# Sigmund ratio of partial sputtering yields for a binary target

## Statement

A random solid of two atomic species A and B is sputtered by ions. The partial yield $Y_i$ is the mean number of atoms of species $i$ emitted per incident ion, $M_i$ is the atomic mass and $U_i$ the surface binding energy. Two compositions have to be kept apart. The **surface fractions** $c_A$ and $c_B=1-c_A$ are the atomic fractions in the layer from which the emitted atoms come. The **bulk fractions** $b_A$ and $b_B=1-b_A$ are those of the solid beneath it.

For an isotropic collision cascade with power-law scattering exponent $m$,

$$\frac{Y_A}{Y_B}=f\,\frac{c_A}{c_B},\qquad f=\left(\frac{M_B}{M_A}\right)^{2m}\left(\frac{U_B}{U_A}\right)^{1-2m}. \tag{1}$$

We call $f$ the preference factor. If $f\neq1$, sputtering changes the composition near the surface and forms an *altered layer*. With continued erosion this layer tends to a steady state in which

$$\frac{Y_A}{Y_B}=\frac{b_A}{b_B},\qquad \frac{c_A}{c_B}=\frac1f\,\frac{b_A}{b_B}. \tag{2}$$

Inserting bulk fractions into (1) in this state gives a yield ratio that is $f$ times the correct one.

Equation (1) rests on four premises.

1. The cascade is linear: moving atoms strike atoms at rest in elastic binary collisions. There is no electronic energy loss and no binding energy inside the solid, and the two species are mixed at random.
2. The collisions follow the power-law cross section (5) below, with one exponent $0<m<1/2$ for all pairs.
3. The recoils that start the cascade have energies far above $U_A$ and $U_B$. The flux that reaches the surface is taken to be the isotropic, scale-free flux of an infinite uniform medium of composition $c_A,c_B$, and its spectrum is extended to infinite energy in the integrals.
4. The surface is a planar barrier. An atom escapes if the energy of its motion along the normal exceeds $U_i$, which is independent of composition.

Equation (2) needs a fifth premise.

5. The altered layer is uniform, has a constant thickness $\delta$ and starts with the bulk composition. Layer and bulk have the same atomic number density $N$. Atoms leave the layer by sputtering and enter it as its lower boundary advances into the bulk. There is no diffusion across that boundary, no redeposition and no retention of ions.

We abbreviate $c=c_A$ and $b=b_A$, and write $z$ for the depth eroded. By (1), the fraction of A in the emitted flux is

$$g(c)=\frac{Y_A}{Y_A+Y_B}=\frac{fc}{1+(f-1)c}. \tag{3}$$

## The setting: Xe⁺ on a Cu–Ni film

Xe⁺ ions of energy 2 keV etch a thick Cu–Ni metal film with bulk copper fraction $b=$ 0.5. Species A is Cu and species B is Ni. The masses are 63.546 amu for Cu, 58.693 amu for Ni and 131.29 amu for Xe. The remaining parameters are assumed, so the results below belong to this model of the film.

| Assumed parameter | Value |
|---|---|
| Surface binding energy of Cu, $U_A$ | 3.5 eV |
| Surface binding energy of Ni, $U_B$ | 4.5 eV |
| Scattering exponent $m$ | 0.1 |
| Thickness of the altered layer, $\delta$ | 2 nm |
| Atomic number density $N$ | 9 × 10²² cm⁻³ |
| Total yield $Y=Y_A+Y_B$, held constant | 4 |

In an elastic collision a particle of mass $M_i$ can give a resting particle of mass $M_j$ at most the fraction $\gamma_{ij}=4M_iM_j/(M_i+M_j)^2$ of its energy. A Xe⁺ ion can thus transfer up to 1.76 keV to Cu and 1.71 keV to Ni. Each is more than a hundred times the corresponding binding energy, in keeping with premise 3.

The quantities sought are the ratio $Y_{\mathrm{Cu}}/Y_{\mathrm{Ni}}$ and the copper fraction of the emitted flux after a depth $z=$ 100 nm has been removed. This depth corresponds to an ion fluence $Nz/Y$ of 2.25 × 10¹⁷ cm⁻².

## A wrong attempt

**The following four lines contain a fault, and their answer is wrong.**

**(W1)** The mass factor is $(M_B/M_A)^{2m}=$ 0.984 and the binding factor is $(U_B/U_A)^{1-2m}=$ 1.223. The first favours the lighter Ni, the second favours the more weakly bound Cu, and the second prevails: $f=$ 1.203.

**(W2)** The film contains equal numbers of Cu and Ni atoms, so put $c_A/c_B=b_A/b_B=1$.

**(W3)** Equation (1) then gives $Y_{\mathrm{Cu}}/Y_{\mathrm{Ni}}=f\,b_A/b_B=$ 1.203 (wrong).

**(W4)** The copper fraction of the emitted flux is $g_{\mathrm w}=g(b)=$ 0.546, and the partial yields are 2.18 for Cu and 1.82 for Ni (wrong).

## The symptom: more copper leaves than the film can supply

The depth $z$ appears nowhere in lines (W1) to (W4). The attempt therefore claims that the flux is richer in copper than the film at every depth, by the same amount. A count of atoms tests this claim without any use of cascade theory.

Take a column of unit area that reaches from the original surface to the depth $z+\delta$. Before bombardment it holds $Nb(z+\delta)$ copper atoms. Afterwards $Nc\delta$ of them remain in the altered layer and $N\bar g z$ have been emitted, where $\bar g$ is the copper fraction of all the material removed so far. Conservation of copper requires $b(z+\delta)=\bar g z+c\delta$, or

$$\bar g-b=(b-c)\,\frac{\delta}{z}. \tag{4}$$

Since $0\le c\le1$, the mean composition of the emitted material is confined to

$$-(1-b)\,\frac{\delta}{z}\;\le\;\bar g-b\;\le\;b\,\frac{\delta}{z}.$$

Both bounds tend to zero as $z$ grows. A layer of finite thickness holds a finite stock of copper and cannot sustain a constant excess in the flux.

At $z=$ 100 nm the upper bound is $\bar g\le$ 0.510, and the attempt's value of 0.546 violates it. In numbers of atoms, the attempt demands a copper excess $N(g_{\mathrm w}-b)z$ of 4.15 × 10¹⁶ cm⁻², whereas the layer started with a stock $Nb\delta$ of 9.00 × 10¹⁵ cm⁻². Solving (4) for the surface fraction with $\bar g=g_{\mathrm w}$ gives

$$c=b-(g_{\mathrm w}-b)\,\frac{z}{\delta},$$

which equals -1.81. **A negative atomic fraction gives the error away.** This expression passes through zero at $z=b\delta/(g_{\mathrm w}-b)=$ 21.7 nm. A thicker layer would postpone the contradiction in proportion to $\delta$ without removing it.

## The faulty line

The fault is in **(W2)**. The statement that the film contains equal numbers of Cu and Ni atoms describes the bulk, while (1) asks for the composition of the layer in which the emitted atoms are set in motion. The two agree at $z=0$, so (W3) and (W4) are the correct values for the first ions that strike the fresh film.

Those first ions remove copper in excess, and by (4) any excess $\bar g>b$ implies $c<b$. The attempt thus uses $c=b$ to derive a flux that makes $c=b$ false. Line (W1) stands. Line (W2) has to be replaced by an equation for the surface fraction as a function of the eroded depth.

## The mended derivation

Steps 1 to 3 prove (1) and show which composition enters it. Steps 4 and 5 determine that composition and prove (2).

### Step 1. Mass dependence of the cross section

Let an atom $i$ of energy $E$ and speed $v$ pass a resting atom $j$ at impact parameter $\rho$, in a repulsive potential proportional to $r^{-1/m}$ at separation $r$. In the impulse approximation the momentum transferred is the time integral of the transverse force along a straight path. The force scales as $\rho^{-1/m-1}$ and the duration as $\rho/v$, so $\Delta p\propto\rho^{-1/m}/v$. With $v^2=2E/M_i$, the recoil energy $T=\Delta p^2/(2M_j)$ is

$$T=B_{ij}\,\frac{M_i}{M_j}\,\frac{\rho^{-2/m}}{E}.$$

The constant $B_{ij}$ is fixed by the pair potential, so $B_{ij}=B_{ji}$. The cross section for a transfer greater than $T$ is $\pi\rho^2=\pi\left[B_{ij}M_i/(M_jET)\right]^m$. Differentiating with respect to $T$ and writing $t=T/E$ gives

$$d\sigma_{ij}=C_{ij}\,E^{-m}\,T^{-1-m}\,dT=C_{ij}\,E^{-2m}\,t^{-1-m}\,dt, \tag{5}$$

with $C_{ij}=\pi m B_{ij}^{\,m}(M_i/M_j)^m$. Premise 2 adopts this form over the whole range $0<t\le\gamma_{ij}$. Exchanging projectile and target leaves $B_{ij}$ and $\gamma_{ij}$ unchanged and inverts the mass ratio, so

$$\frac{C_{BA}}{C_{AB}}=\left(\frac{M_B}{M_A}\right)^{2m}. \tag{6}$$

### Step 2. Sharing of the cascade flux between the species

Under a steady beam, let $\psi_i(E)\,dE$ be the flux of moving atoms of species $i$ in the energy interval $dE$, defined as number density times speed, summed over all directions. Put $h_i(E)=E^{-2m}\psi_i(E)$. By (5), these atoms collide with resting atoms $j$ at the rate $Nc_jC_{ij}h_i(E)\,t^{-1-m}\,dt\,dE$ per unit volume.

Three processes change the population of species $i$ at energy $E$:

- An atom $i$ of energy $E$ collides and leaves the interval.
- An atom $i$ of energy $E/(1-t)$ loses the fraction $t$ and arrives in the interval.
- An atom $j$ of energy $E/t$ strikes a resting atom $i$ and sets it moving with energy $E$.

In the last two processes the interval of initial energies is wider than $dE$ by the factors $1/(1-t)$ and $1/t$. Below the energies at which the ions feed the cascade, gains and losses balance:

$$\sum_j\int_0^{\gamma_{ij}}\frac{dt}{t^{1+m}}\left\{c_jC_{ij}\left[\frac{h_i\big(E/(1-t)\big)}{1-t}-h_i(E)\right]+c_iC_{ji}\,\frac{h_j(E/t)}{t}\right\}=0. \tag{7}$$

The square bracket vanishes linearly as $t\to0$, which makes its integral converge.

The exponent of the scale-free solution follows from energy conservation. The collision rate of atoms with energies of order $E$ scales as $Eh_i(E)$, and each collision redistributes an energy proportional to $E$. The power handed down past the energy $E$ therefore scales as $E^2h_i(E)$. Elastic collisions lose no energy, so this power is independent of $E$, and

$$h_i=K_iE^{-2},\qquad \psi_i=K_iE^{2m-2},$$

with constant amplitudes $K_i$. With this form the square bracket in (7) equals $-tK_iE^{-2}$, and $h_j(E/t)/t$ equals $tK_jE^{-2}$. Both terms lead to the integral of $t^{-m}$, and (7) becomes

$$\sum_j\frac{\gamma_{ij}^{\,1-m}}{1-m}\left(c_iC_{ji}K_j-c_jC_{ij}K_i\right)=0.$$

The term $j=i$ vanishes. The equations for $i=A$ and $i=B$ then reduce to the same condition, $c_AC_{BA}K_B=c_BC_{AB}K_A$. Using (6),

$$\frac{K_A}{K_B}=\frac{c_A}{c_B}\left(\frac{M_B}{M_A}\right)^{2m}. \tag{8}$$

The fractions in (8) entered through the densities $Nc_j$ of collision partners at the place where the flux is formed. By premises 3 and 5 this place is the altered layer. The bulk fractions occur nowhere in (7).

### Step 3. Escape over the barrier

Let $\mu$ be the cosine of the angle between an atom's velocity and the outward normal. In an isotropic flux the share of directions in $d\mu$ is $d\mu/2$, and their contribution to the current through the surface carries a further factor $\mu$. Escape requires $E\mu^2>U_i$. The emitted current density is

$$J_i=\int_0^1\frac{\mu\,d\mu}{2}\int_{U_i/\mu^2}^{\infty}K_iE^{2m-2}\,dE=\frac{K_iU_i^{2m-1}}{2(1-2m)}\int_0^1\mu^{3-4m}\,d\mu.$$

The energy integral converges because $m<1/2$. The remaining integral equals $1/[4(1-m)]$, so

$$J_i=\frac{K_i\,U_i^{2m-1}}{8(1-m)(1-2m)}. \tag{9}$$

The partial yield is $J_i$ divided by the number of ions incident per unit area and time. Hence $Y_A/Y_B=(K_A/K_B)(U_B/U_A)^{1-2m}$, and inserting (8) proves (1). The mass and energy of the ion act through the common scale of $K_A$ and $K_B$, which cancels in the ratio.

### Step 4. The steady surface composition

When the surface recedes by $dz$, the layer loses $N\,dz$ atoms per unit area, of which the fraction $g(c)$ is A. It takes in the same number from the bulk, of which the fraction $b$ is A. Its content of A is $Nc\delta$, so

$$\delta\,\frac{dc}{dz}=b-g(c)=\frac{D\,(c_\infty-c)}{1+(f-1)c}, \tag{10}$$

where

$$D=b+f(1-b),\qquad c_\infty=\frac{b}{D}.$$

Equation (10), with $c=b$ at $z=0$, is the replacement for (W2). Its right side has the sign of $c_\infty-c$, so $c$ moves monotonically towards $c_\infty$. At that value $g=b$, which means $Y_A/Y_B=b_A/b_B$. Also $c_\infty/(1-c_\infty)=b/[f(1-b)]$. These are the two statements of (2): the surface is depleted of the preferred species until its scarcity cancels the preference.

### Step 5. The approach to the steady state

Since $1+(f-1)c_\infty=f/D$, separating the variables in (10) gives

$$\frac{dz}{\delta}=-\left[\frac{f}{D^2\,(c-c_\infty)}+\frac{f-1}{D}\right]dc.$$

For $f\neq1$, integration from $c=b$ yields

$$\frac{z}{\delta}=\frac{f}{D^2}\,\ln\frac{b-c_\infty}{c-c_\infty}+\frac{f-1}{D}\,(b-c). \tag{11}$$

This relation fixes $c$ at each depth, and (1) and (3) then give the yield ratio and the flux composition. It contains neither $N$ nor the total yield. For $f=1$, equation (10) leaves $c=b$ at all depths and no altered layer forms.

### The corrected answer

For the model film, $D=$ 1.102 and $c_\infty=$ 0.454. By (11), nine tenths of the change from $b$ to $c_\infty$ is complete at a depth of 4.58 nm, or a fluence of 1.03 × 10¹⁶ cm⁻². At $z=$ 100 nm the surface fraction agrees with $c_\infty$ to the figures shown, and the surface ratio is $c_A/c_B=$ 0.831.

Equation (1) now gives $Y_{\mathrm{Cu}}/Y_{\mathrm{Ni}}=$ **1.000**. The copper fraction of the emitted flux is **0.500**, and each partial yield is 2.00. By (4), the mean copper fraction of all the material removed is 0.5009, which lies within the bound of 0.510 that the attempt violated.

How deep must the ions etch before the emitted flux has the composition of the film? The plot shows the copper fractions $c$ of the surface layer and $g$ of the flux against the eroded depth, from (11) and (3) with $b=$ 0.5, $f=$ 1.203 and $\delta=$ 2 nm. The flux has the attempt's value $g_{\mathrm w}$ only on the fresh surface and falls towards $b$ within a few layer thicknesses, while the surface is depleted from $b$ towards $c_\infty=$ 0.454.

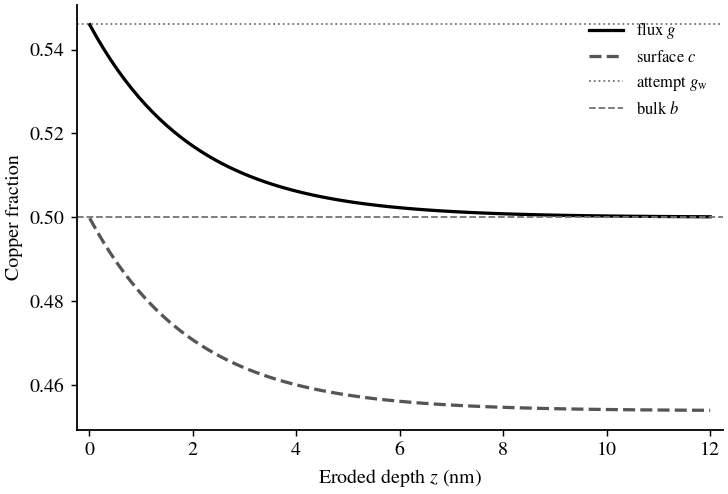

## The size of the error

Dividing the wrong yield ratio by the correct one at the same depth gives

$$Q=\frac{f\,b_A/b_B}{f\,c_A/c_B}=\frac{b\,(1-c)}{(1-b)\,c}. \tag{12}$$

The factor $Q$ starts at 1 on the fresh surface and tends to $f$ as $c\to c_\infty$, whatever the bulk composition. The table follows from (11), (3), (1) and (12).

| Depth $z$ (nm) | Surface fraction $c$ | Flux fraction $g$ | Correct $Y_{\mathrm{Cu}}/Y_{\mathrm{Ni}}$ | Error $Q-1$ (%) |
|---|---|---|---|---|
| 0 | 0.500 | 0.546 | 1.203 | 0 |
| 1.0 | 0.482 | 0.528 | 1.119 | 7.5 |
| 2.0 | 0.471 | 0.517 | 1.070 | 12.4 |
| 4.0 | 0.460 | 0.506 | 1.025 | 17.4 |
| 10.0 | 0.454 | 0.500 | 1.001 | 20.2 |
| 100.0 | 0.454 | 0.500 | 1.000 | 20.3 |

The error passes half of its final value before one layer thickness has been removed. At 100 nm the attempt overstates the yield ratio by **20.3 %**. At the assumed total yield, it makes the Cu yield 9.2 % too high and the Ni yield 9.2 % too low.

The steady-state error in the flux fraction depends on the bulk composition:

$$g_{\mathrm w}-b=\frac{(f-1)\,b\,(1-b)}{1+(f-1)b}. \tag{13}$$

For the equiatomic film it is 4.62 percentage points. It vanishes for either pure metal and has its extremum at $b=1/(1+\sqrt f)$, where it equals $(\sqrt f-1)/(\sqrt f+1)$.

The limiting error factor $f$ depends on the assumed exponent through

$$\ln f=\ln\frac{U_B}{U_A}-2m\,\ln\frac{M_AU_B}{M_BU_A}.$$

With the binding energies of the model it falls as $m$ rises. The alternative assumed values $m=$ 0.05 and $m=$ 0.2 give steady-state errors in the yield ratio of 24.4 % and 12.6 %.

The same slip spoils the reverse use of (1). A steady-state yield ratio divided by $b_A/b_B$ returns an apparent preference factor of 1, whatever the true $f$. Solving for the binding energies then gives $U_B/U_A=(M_A/M_B)^{2m/(1-2m)}=$ 1.020, in place of the model's 1.286. By (1) and (2), the true $f$ is recovered from the yield ratio of the fresh surface, as $(Y_A/Y_B)/(b_A/b_B)$, or from the steady surface composition, as $(b_A/b_B)/(c_A/c_B)$.